# Vacancy-limited gold diffusion: what happens when one condition changes?

**Question.** Gold enters a germanium crystal at 800 °C by the dissociative mechanism, and the surface is the sole source of new vacancies. How does the effective diffusivity of substitutional gold respond to each of these changes?

1. The gold source is weakened, so that the interstitial concentration is half its solubility.
2. The equilibrium vacancy concentration doubles at fixed vacancy diffusivity.
3. The equilibrium vacancy concentration doubles at a fixed product of vacancy diffusivity and equilibrium vacancy concentration.
4. The temperature rises to 850 °C.

The crystal is a model: its mechanism and material parameters are assumed, and the numbers below belong to the model.

## The model

Interstitial gold $A_i$ and a vacancy $V$ form substitutional gold $A_s$:

$$A_i+V\rightleftharpoons A_s .$$

The premises are:

- Interstitial supply is so fast that $C_i=\theta C_i^{\rm eq}$ throughout the crystal. A saturated source has $\theta=1$.
- The reaction is in local equilibrium, and the solution is dilute.
- $A_s$ does not move by itself. Drift in electric fields is left out.
- The crystal is semi-infinite, with no internal vacancy sources or sinks other than the reaction. Its surface holds $C_V=C_V^{\rm eq}$.
- Before gold arrives, $C_V=C_V^{\rm eq}$ everywhere, at the process temperature.

The superscript "eq" marks equilibrium with a saturated gold source for $A_i$ and $A_s$, and thermal equilibrium for vacancies.

## From mass action to the diffusivity

Local equilibrium requires

$$\frac{C_iC_V}{C_s}=\frac{C_i^{\rm eq}C_V^{\rm eq}}{C_s^{\rm eq}} .$$

Inserting $C_i=\theta C_i^{\rm eq}$ and writing $S=\theta C_s^{\rm eq}$ gives

$$C_V=\frac{C_V^{\rm eq}}{S}\,C_s .$$

At the surface $C_V=C_V^{\rm eq}$, so $S$ is the surface concentration of substitutional gold.

The reaction turns one vacancy into one $A_s$, so it leaves $C_s+C_V$ unchanged. This sum changes through vacancy diffusion alone:

$$\frac{\partial (C_s+C_V)}{\partial t}=D_V\frac{\partial^2C_V}{\partial x^2}.$$

Eliminating $C_V$ yields a diffusion equation for $C_s$ with the constant

$$\boxed{D_{\rm eff}=\frac{D_VC_V^{\rm eq}}{S+C_V^{\rm eq}}},\qquad S=\theta C_s^{\rm eq}.$$

For a saturated source, $S=C_s^{\rm eq}$.

**How to read it.** Define the free fraction

$$f=\frac{C_V}{C_s+C_V}=\frac{C_V^{\rm eq}}{S+C_V^{\rm eq}} .$$

Then $D_{\rm eff}=fD_V$. Of all vacancies, free or filled by gold, the fraction $f$ is mobile. To predict a response, ask what happens to $f$ and what happens to $D_V$.

## Profile and uptake

When interstitials first fill the crystal, they convert some of the vacancies already there. Conservation gives $C_s+C_V=C_V^{\rm eq}$ at that moment, and mass action then fixes a background

$$C_b=\frac{S\,C_V^{\rm eq}}{S+C_V^{\rm eq}}=fS .$$

With surface value $S$ and background $C_b$, the solution is

$$C_s(x,t)=C_b+(S-C_b)\,\mathrm{erfc}\!\left(\frac{x}{\lambda}\right),\qquad \lambda=2\sqrt{D_{\rm eff}t}.$$

Integrating the part above the background gives the substitutional uptake per area:

$$M=(S-C_b)\frac{\lambda}{\sqrt\pi}=\frac{S^2}{S+C_V^{\rm eq}}\,2\sqrt{\frac{D_{\rm eff}t}{\pi}} .$$

## Baseline

The assumed parameters at 800 °C are $C_s^{\rm eq}=$ 10¹⁶ cm$^{-3}$, $C_V^{\rm eq}=$ 10¹⁵ cm$^{-3}$ and $D_V=$ 2 × 10⁻⁶ cm$^2$/s. With a saturated source and a process time of 60 s:

- $f=$ 0.0909
- $D_{\rm eff}=$ 1.82 × 10⁻⁷ cm$^2$/s
- $\lambda=$ 66.1 µm
- $M=$ 3.39 × 10¹³ cm$^{-2}$

Primes below mark values after a change. Each change starts from this baseline.

## Change 1: a weaker gold source

**Reasoning.** Setting $\theta=1/2$ halves $S$. Fewer vacancies are held by gold for each free one, so $f$ rises and gold spreads *faster*. The denominator $S+C_V^{\rm eq}$ shrinks by less than a factor of 2, because one of its two terms stays the same. The increase in $D_{\rm eff}$ is therefore less than twofold.

The uptake has the opposite sign. At fixed $D_V$, $C_V^{\rm eq}$ and $t$,

$$\frac{\partial\ln M}{\partial\ln S}=2-\frac32\frac{S}{S+C_V^{\rm eq}},$$

which lies between 1/2 and 2. Halving $S$ must reduce $M$ to between 1/4 and $1/\sqrt2$ of its former value.

**Calculation.**

$$\frac{D_{\rm eff}'}{D_{\rm eff}}=\frac{C_s^{\rm eq}+C_V^{\rm eq}}{C_s^{\rm eq}/2+C_V^{\rm eq}}$$

This ratio is 1.83, and $M'/M=$ 0.621. The weaker source gives a deeper profile with a smaller uptake.

## Change 2: more vacancies, equally mobile

**Reasoning.** Doubling $C_V^{\rm eq}$ at fixed $D_V$ raises the free fraction, so $D_{\rm eff}$ rises. Since $f$ is a function of the ratio $C_V^{\rm eq}/S$, doubling the numerator has the same effect as halving $S$. The factor must equal that of change 1.

**Calculation.**

$$\frac{D_{\rm eff}'}{D_{\rm eff}}=\frac{2(C_s^{\rm eq}+C_V^{\rm eq})}{C_s^{\rm eq}+2C_V^{\rm eq}}$$

This is 1.83, as predicted. The uptakes differ: both $S$ and $C_V^{\rm eq}$ are twice their values in change 1, while $D_{\rm eff}$ is the same. The uptake is thus twice that of change 1, or 1.24 times the baseline.

## Change 3: more vacancies, same transport product

**Reasoning.** Now hold $P=D_VC_V^{\rm eq}$ fixed. Doubling $C_V^{\rm eq}$ then implies halving $D_V$. In

$$D_{\rm eff}=\frac{P}{S+C_V^{\rm eq}}$$

the numerator stays put while the denominator grows, so $D_{\rm eff}$ *falls*. The added $C_V^{\rm eq}$ is the fraction $f$ of the old denominator, which therefore grows by the factor $1+f$, with $f$ taken at the baseline.

**Calculation.**

$$\frac{D_{\rm eff}'}{D_{\rm eff}}=\frac{1}{1+f}$$

This is 0.917. Changes 2 and 3 double the same concentration but have opposite signs: a prediction has to name what is held fixed.

Raising $C_V^{\rm eq}$ increases $D_{\rm eff}$ at fixed $D_V$ but lowers it at fixed $D_VC_V^{\rm eq}$. The plot shows both responses relative to the baseline, where $C_V^{\rm eq}=$ 10¹⁵ cm$^{-3}$, with $S$ held at 10¹⁶ cm$^{-3}$. At fixed $D_V$ the rise levels off once $C_V^{\rm eq}$ is well above $S$, while at fixed product the fall is slight at first and becomes steep there.

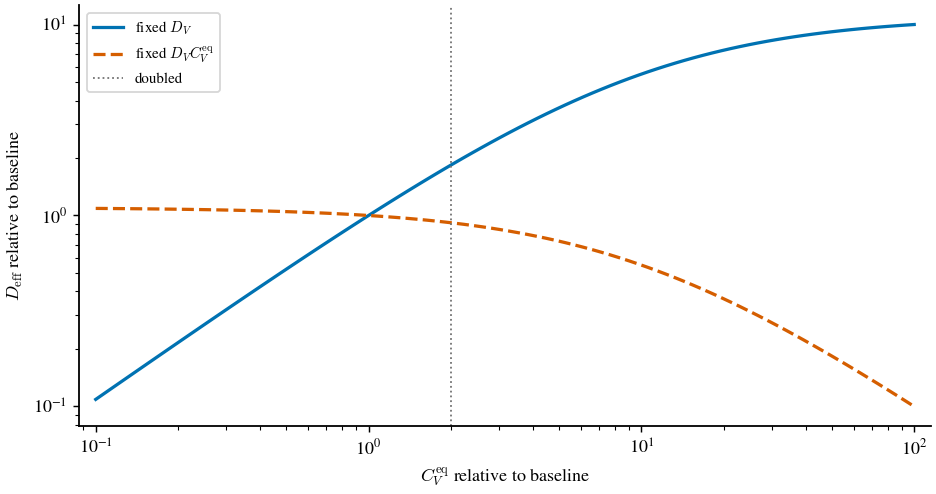

## Change 4: a hotter crystal

**Reasoning.** Let $D_V$, $C_V^{\rm eq}$ and $C_s^{\rm eq}$ each vary as $\exp(-H/k_BT)$ with constant prefactors. The assumed enthalpies are $H_m=$ 0.7 eV for $D_V$, $H_f=$ 2.4 eV for $C_V^{\rm eq}$ and $H_s=$ 1.5 eV for $C_s^{\rm eq}$. The source stays saturated.

Heating raises $D_V$. It also raises $C_V^{\rm eq}/C_s^{\rm eq}$, because $H_f>H_s$, and hence $f$. Both effects increase $D_{\rm eff}$. The size follows from the local activation energy:

$$E=-\frac{d\ln D_{\rm eff}}{d(1/k_BT)}=H_m+(1-f)(H_f-H_s).$$

At the baseline $E=$ 1.52 eV. Holding it constant up to 850 °C predicts a factor of 2.08. This is an overestimate, since $f$ grows on heating and $E$ therefore falls.

**Calculation.** Evaluating all three parameters at 850 °C and inserting them into the boxed formula gives $D_{\rm eff}'/D_{\rm eff}=$ 2.06, below the estimate as expected.

## Summary

At equal process time $\lambda$ scales as $\sqrt{D_{\rm eff}}$.

| Change | Held fixed | $D_{\rm eff}'/D_{\rm eff}$ | $\lambda'/\lambda$ |
|---|---|---|---|
| 1. $\theta$ halved | $D_V$, $C_V^{\rm eq}$, $C_s^{\rm eq}$ | 1.83 | 1.35 |
| 2. $C_V^{\rm eq}$ doubled | $D_V$, $S$ | 1.83 | 1.35 |
| 3. $C_V^{\rm eq}$ doubled | $D_VC_V^{\rm eq}$, $S$ | 0.917 | 0.957 |
| 4. 800 °C to 850 °C | $\theta=1$, enthalpies, prefactors | 2.06 | 1.43 |